\textbf{Lecturer.} The problem concerns two p-type float-zone silicon wafers, A and B, contaminated with molybdenum. The model assumes that the molybdenum acts through one energy level. Other recombination channels have been subtracted, and the Shockley--Read--Hall (SRH) lifetime has been extrapolated to its limits at low injection, $\tau_l$, and high injection, $\tau_h$. The given readings are:

\begin{center}
\begin{tabular}{lcccc}
Wafer & $T$ (K) & $p_0$ (cm$^{-3}$) & $\tau_l$ ($\mu$s) & $\tau_h$ ($\mu$s)\\
\hline
A & 300 & $10^{15}$ & 11.8 & 140\\
B & 300 & $10^{16}$ & 5.1 & 70\\
A & 350 & $10^{15}$ & 23.4 & 150
\end{tabular}
\end{center}

The band gap is $E_g=1.12$ eV at 300 K (compiled value, Wing 2021). The assumed effective densities of states at 300 K are $N_c=3 \times 10^{19}\,\mathrm{cm^{-3}}$ and $N_v=2 \times 10^{19}\,\mathrm{cm^{-3}}$. Let $E$ be the height of the level above the valence band edge, and let $k=\tau_{p0}/\tau_{n0}$ be the ratio of the hole to the electron capture time constant. The tasks are:

(a) Find which pairs $(E,k)$ fit wafer A at 300 K.

(b) Add wafer B.

(c) Use the reading at 350 K to choose the level.

\textbf{Student.} Wafer A has a whole curve of lifetime against injection. A curve has many points, and I want two parameters. Why isn't A enough?

\textbf{Lecturer.} Count what the curve contains. For a nondegenerate semiconductor in steady state, with equal excess densities $\Delta n=\Delta p$, the SRH rate is
\begin{equation}
U=\frac{np-n_i^2}{\tau_{p0}(n+n_1)+\tau_{n0}(p+p_1)},
\end{equation}
where
\begin{equation}
p_1=N_v e^{-E/k_BT},\qquad n_1=N_c e^{-(E_g-E)/k_BT},\qquad n_1p_1=n_i^2 .
\end{equation}
Put $n=n_0+\Delta n$ and $p=p_0+\Delta n$. Since $n_0p_0=n_i^2$, the numerator is $\Delta n\,(n_0+p_0+\Delta n)$. The lifetime $\tau=\Delta n/U$ is therefore
\begin{equation}
\tau=\frac{\tau_{n0}(p_0+p_1+\Delta n)+\tau_{p0}(n_0+n_1+\Delta n)}{n_0+p_0+\Delta n}.
\end{equation}

\textbf{Student.} You are about to drop $n_0$. What entitles you to?

\textbf{Lecturer.} Two conditions: $n_0\ll p_0$ and $kn_0\ll p_0$. We will check them once $k$ is known. Without $n_0$, the limits are
\begin{equation}
\tau_l=\tau_{n0}\left(1+\frac{p_1}{p_0}\right)+\tau_{p0}\frac{n_1}{p_0},\qquad
\tau_h=\tau_{n0}+\tau_{p0},
\end{equation}
and the full curve becomes
\begin{equation}
\tau(\Delta n)=\frac{p_0\,\tau_l+\Delta n\,\tau_h}{p_0+\Delta n}.
\end{equation}
With $p_0 $ known, every point on it follows from $\tau_l$ and $\tau_h$. The unknowns are $\tau_{n0}$, $\tau_{p0}$ and $E$. Two numbers leave one of these three free.

\textbf{Student.} Then show me what the two numbers do fix.

\textbf{Lecturer.} Divide the limits and call the ratio $r=\tau_l/\tau_h$:
\begin{equation}
r(1+k)=1+\frac{p_1}{p_0}+k\,\frac{n_1}{p_0}.
\end{equation}
Collecting the terms in $k$ gives the defect parameter curve,
\begin{equation}
k(E)=\frac{1+p_1/p_0-r}{r-n_1/p_0}.
\end{equation}
For wafer A at 300 K, $r_A=11.8\,\mu\mathrm{s}/140\,\mu\mathrm{s}=0.0843$. Because $r_A<1$, the numerator is positive. A positive $k$ then requires $n_1<r_Ap_A$, or
\begin{equation}
E<E_g-k_BT\ln\frac{N_c}{r_Ap_A}=0.790\ \mathrm{eV}.
\end{equation}
Four points on the curve are:

\begin{center}
\begin{tabular}{lcccc}
$E$ (eV) & 0.20 & 0.30 & 0.50 & 0.78\\
\hline
$k$ & 114 & 13.0 & 10.9 & 35.2
\end{tabular}
\end{center}

That answers (a): wafer A allows every pair on this curve below the energy limit.

\textbf{Student.} Wafer B may contain a different amount of molybdenum. Doesn't that spoil the comparison?

\textbf{Lecturer.} No. The time constants are $\tau_{n0}=1/(N_t\sigma_nv_n)$ and $\tau_{p0}=1/(N_t\sigma_pv_p)$, with trap density $N_t$, capture cross sections $\sigma$ and thermal speeds $v$. Hence
\begin{equation}
k=\frac{\sigma_nv_n}{\sigma_pv_p},
\end{equation}
and $N_t$ cancels. The model takes the cross sections and speeds to be the same in both wafers. Define $Q=p_1+kn_1$, which is then also common to both at 300 K. Multiplying the ratio equation by the doping gives
\begin{equation}
p_Ar_A(1+k)=p_A+Q,\qquad p_Br_B(1+k)=p_B+Q .
\end{equation}
Subtract the first from the second. With $r_B=5.1\,\mu\mathrm{s}/70\,\mu\mathrm{s}=0.0729$,
\begin{equation}
1+k=\frac{p_B-p_A}{p_Br_B-p_Ar_A}
=\frac{9.00 \times 10^{15}\,\mathrm{cm^{-3}}}{6.44 \times 10^{14}\,\mathrm{cm^{-3}}}
=14.0.
\end{equation}
So $k=13.0$, and
\begin{equation}
Q=p_A\left[r_A(1+k)-1\right]=1.77 \times 10^{14}\,\mathrm{cm^{-3}}.
\end{equation}

\textbf{Student.} Now $k$ is a single number, so the energy must be a single number too.

\textbf{Lecturer.} Test that claim. Since $n_1=n_i^2/p_1$, the definition of $Q$ becomes a quadratic:
\begin{equation}
p_1^2-Qp_1+kn_i^2=0 .
\end{equation}
Here $n_i=\sqrt{N_cN_v}\,e^{-E_g/2k_BT}=9.58 \times 10^{9}\,\mathrm{cm^{-3}}$. Thus $2\sqrt{k}\,n_i=6.90 \times 10^{10}\,\mathrm{cm^{-3}}$ is smaller than $Q$, and there are two distinct positive roots. The larger is
\begin{equation}
p_+=\frac{Q+\sqrt{Q^2-4kn_i^2}}{2}=1.77 \times 10^{14}\,\mathrm{cm^{-3}}.
\end{equation}
The roots have product $kn_i^2$, so the smaller is $p_-=kn_i^2/p_+$, for which $n_1=n_i^2/p_-=p_+/k$. The two levels are
\begin{align}
E_L&=k_BT\ln\frac{N_v}{p_+}=0.301\ \mathrm{eV},\\
E_U&=E_g-k_BT\ln\frac{kN_c}{p_+}=0.743\ \mathrm{eV}.
\end{align}
The defect parameter curves of A and B cross at both energies, with the same $k$. That answers (b): the second doping fixes $k$ but leaves two candidate levels.

Wafer A is compared with wafer B in the figure through their defect parameter curves $k(E)$, both at 300 K, with $p_0=10^{15}\,\mathrm{cm^{-3}}$ for A and $10^{16}\,\mathrm{cm^{-3}}$ for B. Between $E_L$ and $E_U$ the curve of A lies below that of B, and on either side it lies above. The two crossings are at the same height, $k=13.0$.

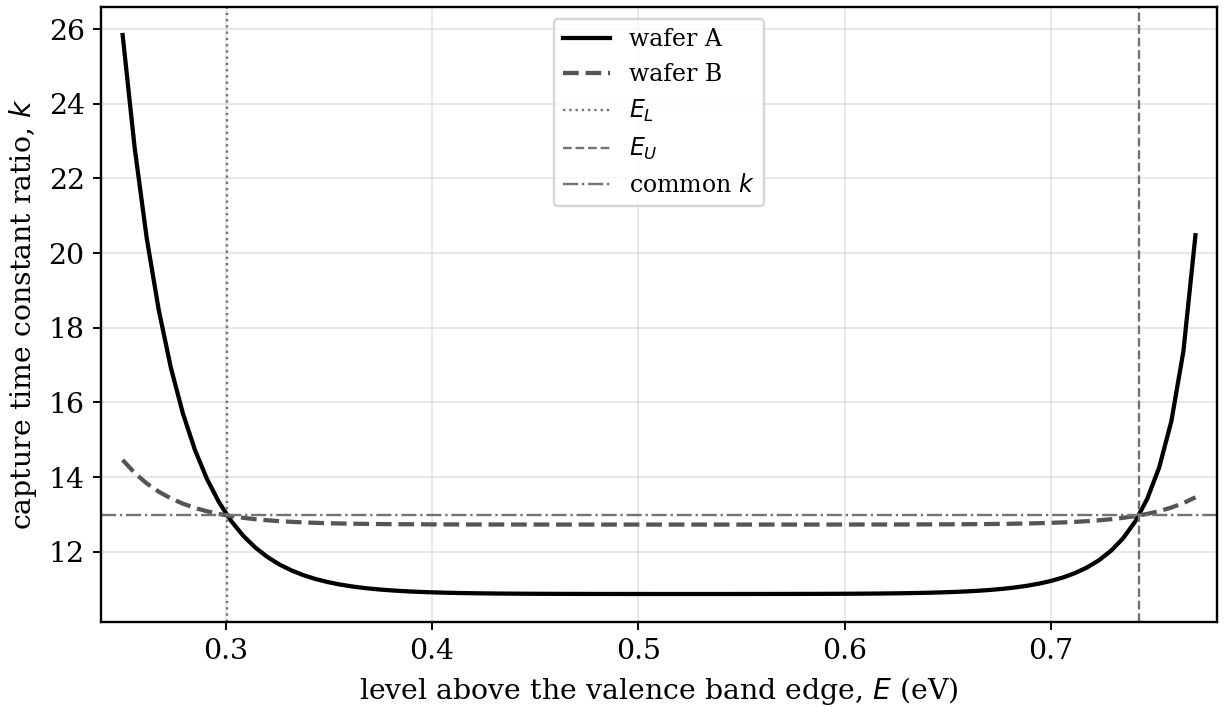

\textbf{Student.} So a third doping would settle it?

\textbf{Lecturer.} Not at the same temperature, if the wafer is again p-type with $n_0\ll p_0$ and $kn_0\ll p_0$. The two candidates share $k$ and $Q$, and at any such doping $r=(1+Q/p_0)/(1+k)$. They predict the same ratio. Temperature changes $p_1$ and $n_1$ separately, so it can separate them.

\textbf{Student.} It could change $k$ as well.

\textbf{Lecturer.} Then we need a premise. For the step from 300 K to 350 K, the model assumes that $k$, $E_g$, $E$ and $p_0$ stay fixed, while $N_c$ and $N_v$ scale as $T^{3/2}$. With $T'=350$ K and $s=(T'/T)^{3/2}=1.26$, each candidate predicts
\begin{equation}
r'(E)=\frac{1}{1+k}\left[1+\frac{s}{p_A}\left(N_ve^{-E/k_BT'}+kN_ce^{-(E_g-E)/k_BT'}\right)\right].
\end{equation}
The results are $r'(E_L)=0.156$ and $r'(E_U)=0.200$. The reading is
\begin{equation}
r'=\frac{23.4\,\mu\mathrm{s}}{150\,\mu\mathrm{s}}=0.156.
\end{equation}
It selects $E_L$.

\textbf{Student.} You still owe me the check on $n_0$.

\textbf{Lecturer.} Since $k>1$, the stricter condition is $kn_0\ll p_0$. With $n_0=n_i^2/p_0$, the ratio $kn_0/p_0=kn_i^2/p_0^2$ is largest for the lower doping and the higher temperature. There it equals $9.22 \times 10^{-7}$, so both conditions hold for all three readings.

The answer to (c) is a model level 0.301 eV above the valence band edge, with $k=13.0$. For wafer A at 300 K, the time constants follow from $\tau_h$:
\begin{equation}
\tau_{n0}=\frac{\tau_h}{1+k}=10.0\,\mu\mathrm{s},\qquad
\tau_{p0}=k\tau_{n0}=130\,\mu\mathrm{s}.
\end{equation}